\section*{Where does the matching correction in the shooting method come from?}

\textbf{Question.} I am solving the radial Schr\"odinger equation for a bound state by shooting. At a trial energy $E$ I integrate outward from the inner boundary and inward from the outer one, scale the two pieces to agree at a point $r_m$, and am left with a kink. The rule I was given for improving the energy, in units with $\hbar$ and the mass equal to one, is
\begin{equation}\label{eq:asked}
\Delta E=\frac{u(r_m)\,[u'_{\rm out}(r_m)-u'_{\rm in}(r_m)]}{2\int u^2\,dr}.
\end{equation}
Why does the kink divided by the norm measure the energy error, with this sign and this factor of 2? How fast does the iteration converge? And for a vibrational level, say $v=5$ of a diatomic hydride, where does the reduced mass go, and what does the rule become on the Numerov grid of the Cooley method?

\bigskip
\textbf{Answer.} Your rule is Newton's method applied to the difference between the logarithmic derivatives of the outward and inward solutions. The norm appears because it fixes the energy derivative of that difference, and the 2 is the inverse of $\hbar^2/2\mu$ in your units.

\subsection*{1. Premises and notation}

Take the boundary value problem
\begin{equation}\label{eq:se}
-Bu''+V(r)\,u=Eu,\qquad u(a)=u(b)=0,\qquad B=\frac{\hbar^2}{2\mu},
\end{equation}
on a finite interval $a\le r\le b$, where $\mu$ is the reduced mass. The potential $V$ includes any centrifugal term and is real, continuous on the closed interval and independent of $E$. A prime means $\partial/\partial r$ and a dot means $\partial/\partial E$.

This is a regular Sturm--Liouville problem. Its eigenvalues $E_0<E_1<\dots$ are simple and grow as $n^2$. Its real, normalised eigenfunctions $\phi_n$ form a complete set and are uniformly bounded, and $\phi_n$ has $n$ interior nodes.

For any real $E$, define the outward solution $p$ and the inward solution $q$ of the differential equation by
\begin{equation}\label{eq:init}
p(a)=0,\quad p'(a)=1,\qquad q(b)=0,\quad q'(b)=-1.
\end{equation}
The equation is linear and its coefficients are analytic in $E$, so $p$, $q$ and their slopes are analytic in $E$. Fix an interior point $r_m$, and call $E$ \emph{admissible} if neither $p(r_m)$ nor $q(r_m)$ vanishes. For such an energy choose any $u_m\neq0$ and join the two solutions:
\begin{equation}\label{eq:join}
u(r)=\begin{cases}
u_{\rm out}(r)=u_m\,p(r)/p(r_m), & r\le r_m,\\
u_{\rm in}(r)=u_m\,q(r)/q(r_m), & r\ge r_m.
\end{cases}
\end{equation}
This function is continuous, obeys both boundary conditions and solves the differential equation on either side of $r_m$. Its kink is measured by the mismatch
\begin{equation}\label{eq:F}
F(E)=\frac{p'(r_m)}{p(r_m)}-\frac{q'(r_m)}{q(r_m)}
=\frac{u'_{\rm out}(r_m)-u'_{\rm in}(r_m)}{u_m},
\end{equation}
which does not depend on the scale $u_m$.

If $F(E)=0$, both $u$ and $u'$ are continuous, so $u$ solves the equation across $r_m$ and is an eigenfunction. Conversely, by the uniqueness theorem for initial value problems, an eigenfunction is a multiple of $p$ and also of $q$, so the two logarithmic derivatives agree. The admissible eigenvalues are therefore the zeros of $F$, and the level $E_v$ is admissible when $\phi_v(r_m)\ne0$.

\subsection*{2. The energy derivative of the mismatch}

Write the equation for $p$ and differentiate it with respect to $E$:
\begin{equation}
Bp''=(V-E)\,p,\qquad B\dot p''=(V-E)\,\dot p-p.
\end{equation}
Multiply the second equation by $p$ and the first by $\dot p$, and subtract. The terms in $V-E$ cancel, and what remains on the left is a total derivative:
\begin{equation}\label{eq:wr}
B\,(p\dot p''-\dot p\,p'')=B\,(p\dot p'-\dot p\,p')'=-p^2.
\end{equation}
The initial values \eqref{eq:init} do not depend on $E$, so $\dot p(a)=\dot p'(a)=0$. Integration from $a$ to $r_m$ then gives
\begin{equation}
\left[p\dot p'-\dot p\,p'\right]_{r_m}=-\frac1B\int_a^{r_m}p^2\,dr.
\end{equation}
By the quotient rule, the left side divided by $p(r_m)^2$ is the energy derivative of $p'/p$. Since $p/p(r_m)=u_{\rm out}/u_m$,
\begin{equation}\label{eq:dout}
\frac{\partial}{\partial E}\,\frac{p'(r_m)}{p(r_m)}=-\frac{1}{Bu_m^2}\int_a^{r_m}u^2\,dr.
\end{equation}

The inward solution obeys \eqref{eq:wr} with $q$ in place of $p$. Now we integrate from $r_m$ to $b$, and the boundary term vanishes at $b$. The surviving term comes from the lower limit, which reverses the sign:
\begin{equation}\label{eq:din}
\frac{\partial}{\partial E}\,\frac{q'(r_m)}{q(r_m)}=+\frac{1}{Bu_m^2}\int_{r_m}^{b}u^2\,dr.
\end{equation}
Subtracting \eqref{eq:din} from \eqref{eq:dout} joins the two integrals into one:
\begin{equation}\label{eq:dF}
\dot F(E)=-\frac{1}{Bu_m^2}\int_a^b u^2\,dr<0.
\end{equation}
This holds at every admissible energy, whether or not it is close to an eigenvalue. Hence $F$ decreases strictly on each interval of admissible energies, and its zeros are simple.

\subsection*{3. The Newton step}

Newton's method replaces $F$ by its tangent at $E$ and moves to the zero of the tangent, $F+\dot F\,\Delta E=0$. With \eqref{eq:F} and \eqref{eq:dF},
\begin{equation}\label{eq:step}
\boxed{\;\Delta E=-\frac{F}{\dot F}
=\frac{\hbar^2}{2\mu}\,
\frac{u(r_m)\,[u'_{\rm out}(r_m)-u'_{\rm in}(r_m)]}{\int_a^b u^2\,dr}\;}
\end{equation}
and the next trial energy is $E+\Delta E$. For $\hbar=\mu=1$ this is your rule \eqref{eq:asked}. In Hartree atomic units with a general mass, the 2 in its denominator becomes $2\mu/m_e$, where $m_e$ is the electron mass.

Numerator and denominator are both quadratic in $u$, so neither the normalisation nor the overall sign of $u$ matters. With $u_m>0$, an outward slope larger than the inward slope raises the trial energy. One outward integration, one inward integration and one quadrature supply both $F$ and $\dot F$, so no second trial energy is needed to find the derivative.

The corrected energy is also an expectation value. Integrate $u'^2$ by parts on the two sides of $r_m$ separately and use \eqref{eq:se} on each side:
\begin{equation}
\int_a^b\left(Bu'^2+Vu^2\right)dr
=E\int_a^b u^2\,dr+Bu_m\left[u'_{\rm out}(r_m)-u'_{\rm in}(r_m)\right].
\end{equation}
Dividing by the norm and comparing with \eqref{eq:step}, we find
\begin{equation}
E+\Delta E=\frac{\int_a^b(Bu'^2+Vu^2)\,dr}{\int_a^b u^2\,dr}.
\end{equation}
The new energy is thus the Rayleigh quotient of the kinked function. By the variational principle it cannot lie below $E_0$.

\subsection*{4. Quadratic convergence}

To obtain the error after one step, take an admissible $E$ that is not an eigenvalue and expand $u=\sum_n c_n\phi_n$, with $c_n=\int_a^b\phi_n u\,dr$. The equations for $u$ and $\phi_n$ give, on either side of $r_m$,
\begin{equation}
(E_n-E)\,\phi_n u=B\,(\phi_n u'-\phi_n' u)'.
\end{equation}
Integrate over both sides and add. The terms at $a$ and $b$ vanish, and the two terms $\phi_n'u$ at $r_m$ cancel because $u$ is continuous. The jump in slope remains:
\begin{equation}\label{eq:cn}
c_n=\frac{Bu_mF\,\phi_n(r_m)}{E_n-E}.
\end{equation}
The function $u$ is continuous, piecewise smooth and zero at both ends, so its eigenfunction series converges uniformly and may be evaluated at $r_m$. Inserting \eqref{eq:cn} in $u_m=\sum_n c_n\phi_n(r_m)$ gives
\begin{equation}\label{eq:G}
\frac{1}{BF(E)}=G(E)\equiv\sum_n\frac{w_n}{E_n-E},\qquad w_n=\phi_n(r_m)^2.
\end{equation}
Because the $w_n$ are bounded and $E_n$ grows as $n^2$, this series can be differentiated term by term away from its poles. From $F=1/(BG)$ we have $\dot F/F=-\dot G/G$, so the step \eqref{eq:step} is
\begin{equation}\label{eq:GG}
\Delta E=\frac{G}{\dot G},\qquad \dot G=\sum_n\frac{w_n}{(E_n-E)^2}>0.
\end{equation}

Let the wanted level be $E_v$, with $w_v>0$, and let $\varepsilon=E-E_v$ be the present error. Separate its term from the rest:
\begin{equation}
G=-\frac{w_v}{\varepsilon}+R(E),\qquad
\dot G=\frac{w_v}{\varepsilon^2}+\dot R(E),\qquad
R(E)=\sum_{n\ne v}\frac{w_n}{E_n-E}.
\end{equation}
The remainder $R$ is analytic near $E_v$, and $\dot R\ge0$. The error after the step is
\begin{equation}\label{eq:err}
\varepsilon_{\rm new}=\varepsilon+\frac{-w_v\varepsilon+R\,\varepsilon^2}{w_v+\dot R\,\varepsilon^2}
=\varepsilon^2\,\frac{R+\dot R\,\varepsilon}{w_v+\dot R\,\varepsilon^2}.
\end{equation}
The terms linear in $\varepsilon$ have cancelled, and
\begin{equation}\label{eq:C}
\lim_{\varepsilon\to0}\frac{\varepsilon_{\rm new}}{\varepsilon^2}
=\frac{1}{\phi_v(r_m)^2}\sum_{n\neq v}\frac{\phi_n(r_m)^2}{E_n-E_v}.
\end{equation}

To turn this into a convergence proof, choose $\delta>0$ so that the interval $|E-E_v|\le\delta$ consists of admissible energies and contains no other eigenvalue. Such a $\delta$ exists because $p(r_m)$ and $q(r_m)$ are continuous in $E$ and nonzero at $E_v$. Let $K$ be the maximum of $(|R|+\delta\dot R)/w_v$ on that interval. The denominator in \eqref{eq:err} is at least $w_v$, so $|\varepsilon_{\rm new}|\le K\varepsilon^2$. If the starting error satisfies $|\varepsilon_0|\le\delta$ and $K|\varepsilon_0|<1$, each step reduces the error and the iterates stay in the interval. By induction, the error after $k$ steps obeys
\begin{equation}
K|\varepsilon_k|\le\left(K|\varepsilon_0|\right)^{2^k}.
\end{equation}
The convergence is therefore quadratic, or faster if the limit \eqref{eq:C} vanishes.

\subsection*{5. Three consequences}

\emph{The matching point must avoid the nodes of the wanted state.} If $\phi_v(r_m)=0$, then $w_v=0$ and $G$ has no pole at $E_v$. By \eqref{eq:G}, $F$ does not tend to zero there, so the level is not among its roots.

\emph{A small correction does not prove convergence.} Between two consecutive poles, $G$ rises from $-\infty$ to $+\infty$ and passes through one zero $E_p$, which is a pole of $F$. Expanding \eqref{eq:GG} about that point gives $\Delta E=E-E_p+O((E-E_p)^2)$. The correction is small near $E_p$, although $|F|$ is large, and to leading order each step doubles the distance from $E_p$. A stopping test should therefore look at $F$ as well as $\Delta E$. The number of nodes of the converged function then identifies $v$.

\emph{The prefactor decides the order of convergence.} If the step is multiplied by a constant $\lambda$, the new error is $(1-\lambda)\varepsilon+O(\varepsilon^2)$. For $0<\lambda<2$ with $\lambda\ne1$ the convergence is linear, and for $\lambda>2$ the eigenvalue repels the iteration. Using \eqref{eq:asked} in Hartree units without the reduced mass amounts to $\lambda=\mu/m_e$.

\subsection*{6. The same step on the Numerov grid}

Now let $V$ be smooth, and take the grid $r_i=a+ih$ with $i=0,\dots,N$ and $h=(b-a)/N$. The matching point is the grid point $i=m$. Taylor expansion about $r_i$ gives
\begin{equation}
u_{i+1}-2u_i+u_{i-1}=\frac{h^2}{12}\left(u''_{i+1}+10u''_i+u''_{i-1}\right)-\frac{h^6}{240}\,u_i^{(6)}+O(h^8).
\end{equation}
Numerov's scheme is defined by dropping the terms of order $h^6$ and higher and substituting $u''=(V-E)u/B$. With
\begin{equation}
t_i=\frac{h^2\,[V(r_i)-E]}{12B},\qquad Y_i=(1-t_i)\,u_i,
\end{equation}
it reads
\begin{equation}\label{eq:num}
-Y_{i-1}+d_iY_i-Y_{i+1}=0,\qquad d_i=2+\frac{12\,t_i}{1-t_i}.
\end{equation}
We require $t_i<1$ at all interior points. Run the recurrence outward from $Y_0=0$ and inward from $Y_N=0$, each with a nonzero neighbouring value. Provided neither piece vanishes at $m$, scale both so that $Y_m=1$. Equation \eqref{eq:num} then holds at every interior point other than $m$, where it leaves the residual
\begin{equation}\label{eq:f}
f(E)=d_m-Y_{m-1}-Y_{m+1}.
\end{equation}
A zero of $f$ is an eigenvalue of the grid problem.

To differentiate $f$, let $M(E)$ be the symmetric tridiagonal matrix with diagonal entries $d_1,\dots,d_{N-1}$ and off-diagonal entries $-1$. The vector $MY$ has the entry $f$ in row $m$ and zeros elsewhere, so $f=Y^{\mathsf T}MY$. By the symmetry of $M$,
\begin{equation}
\dot f=Y^{\mathsf T}\dot MY+2\,\dot Y^{\mathsf T}MY=\sum_{i=1}^{N-1}\dot d_i\,Y_i^2+2\,\dot Y_m\,f.
\end{equation}
The last term vanishes because $Y_m$ is held at 1. From $\dot t_i=-h^2/(12B)$ we get $\dot d_i=-h^2/[B(1-t_i)^2]$, and the factor $(1-t_i)^{-2}$ converts $Y_i^2$ back into $u_i^2$:
\begin{equation}\label{eq:df}
\dot f=-\frac{h^2}{B}\sum_{i=1}^{N-1}u_i^2.
\end{equation}
The Newton step $-f/\dot f$ is Cooley's correction,
\begin{equation}\label{eq:cooley}
\boxed{\;\Delta E=B\,\frac{f/h}{h\sum_i u_i^2}\;}\qquad (Y_m=1).
\end{equation}
Its relation to \eqref{eq:step} follows from rearranging \eqref{eq:f}:
\begin{equation}
\frac fh=\frac{Y_m-Y_{m-1}}{h}-\frac{Y_{m+1}-Y_m}{h}+\frac{d_m-2}{h}.
\end{equation}
The first two terms are the one-sided difference quotients for the outward and inward slopes, and the third is $O(h)$. The denominator $h\sum_iu_i^2$ is the trapezoidal rule for the norm.

Equation \eqref{eq:df} is the derivative of the grid function $f$ itself, so the convergence is quadratic at fixed $h$. To see this, let $E_*$ be a zero of $f$ and now write $\varepsilon=E-E_*$. Taylor's theorem gives $0=f(E)-\dot f(E)\,\varepsilon+\tfrac12\ddot f(\xi)\,\varepsilon^2$ for some $\xi$ between $E$ and $E_*$, and hence
\begin{equation}\label{eq:gerr}
\varepsilon_{\rm new}=\varepsilon-\frac{f(E)}{\dot f(E)}=\frac{\ddot f(\xi)}{2\dot f(E)}\,\varepsilon^2.
\end{equation}

\subsection*{7. Illustration: the $v=5$ level of a model hydride}

Take a non-rotating model molecule with the atomic masses of the process gas HCl, $1.0078$ amu and $34.969$ amu. Then $\mu=0.9796$ amu and $B=2.134$ meV\,\AA$^2$. Omitting the mass in Hartree units would give $\lambda=1786$, which is in the repelling range $\lambda>2$. For the potential take the Morse form
\begin{equation}
V(r)=D\left\{1-\exp[-\kappa(r-r_e)]\right\}^2
\end{equation}
with the assumed parameters $D=4.5$ eV, $\kappa=2.0$ \AA$^{-1}$ and $r_e=1.3$ \AA. The energies below are those of this model, measured from the bottom of the well.

The grid runs from $a=0.8$ \AA\ to $b=2.3$ \AA\ in $N=60$ steps of $h=0.025$ \AA. The pieces are matched at $m=38$, that is, at $r_m=1.75$ \AA. For positive $E$, every interior $t_i$ is below $h^2V(r_1)/(12B)=0.276$, so the condition $t_i<1$ is met.

Written in the $u_i$, equations \eqref{eq:num} are linear in $E$ and form a generalised matrix eigenvalue problem. Direct diagonalisation gives its sixth lowest eigenvalue, the $v=5$ level of the grid, as $E_*=1.89688690$ eV. Starting from $E^{(0)}=1.95$ eV, the correction \eqref{eq:cooley} produces the following iterates, with errors $\varepsilon_k=E^{(k)}-E_*$.

\begin{center}
\begin{tabular}{crrrrr}
\hline
$k$ & $E^{(k)}$ (eV) & $f/h$ (\AA$^{-1}$) & $h\sum_i u_i^2$ (\AA) & $\Delta E$ (meV) & $\varepsilon_k$ (meV)\\
\hline
0 & $1.95000000$ & $-9.268885$ & $0.4601$ & $-42.979417$ & $53.113103$\\
1 & $1.90702058$ & $-1.521647$ & $0.3292$ & $-9.863237$ & $10.133686$\\
2 & $1.89715735$ & $-0.039599$ & $0.3126$ & $-0.270273$ & $0.270448$\\
3 & $1.89688707$ & $-0.000026$ & $0.3122$ & $-0.000176$ & $0.000176$\\
\hline
\end{tabular}
\end{center}

The starting energy is too high, the mismatch is negative, and the correction lowers the energy. The ratios $\varepsilon_{k+1}/\varepsilon_k^2$ for $k=0,1,2$ are $3.59$, $2.63$ and $2.41$ eV$^{-1}$. The last agrees to within 2 percent with the coefficient in \eqref{eq:gerr}, $\ddot f/(2\dot f)=2.41$ eV$^{-1}$, where $\ddot f$ is taken from the change of \eqref{eq:df} between the last two rows. After the fourth correction the energy differs from $E_*$ by less than $10^{-9}$ eV.

The plot below shows the error after each step against the error before it, on logarithmic axes, for the iterates in the table ($N=60$, $m=38$). The first step lies somewhat above the line of slope 2, $\varepsilon_{k+1}=(2.41\ \mathrm{eV}^{-1})\,\varepsilon_k^2$, and the later steps approach it as the error shrinks. The line of slope 1 is the leading-order result for a correction multiplied by $\lambda=1/2$, which would only halve the error at each step.

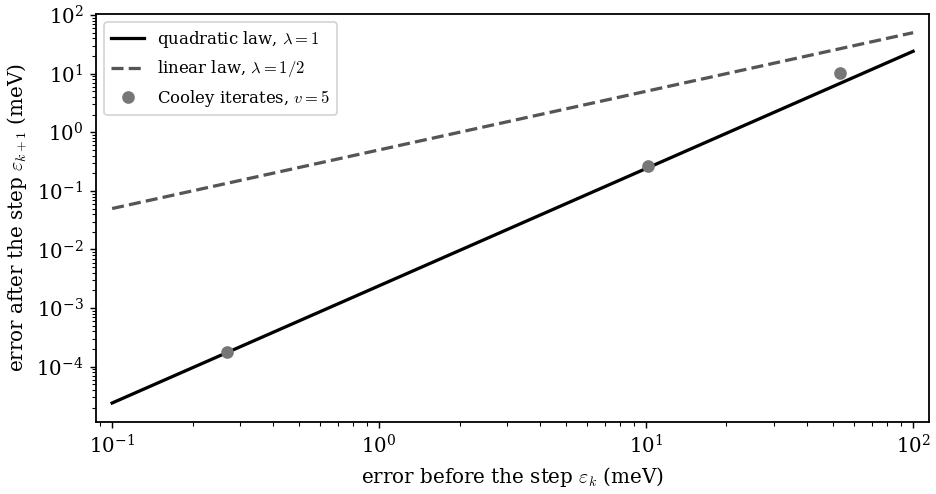

On the whole line, the Morse levels with $v+\tfrac12<\sqrt{D/B}/\kappa$ are
\begin{equation}
E_v^{\rm M}=2\kappa\sqrt{DB}\,\left(v+\tfrac12\right)-B\kappa^2\left(v+\tfrac12\right)^2,
\end{equation}
which gives $E_5^{\rm M}=1.897548$ eV. The difference $E_*-E_5^{\rm M}=-0.66$ meV comes from replacing the whole line by a finite grid. Further matching steps leave it unchanged, because they converge to the grid level $E_*=1.896887$ eV.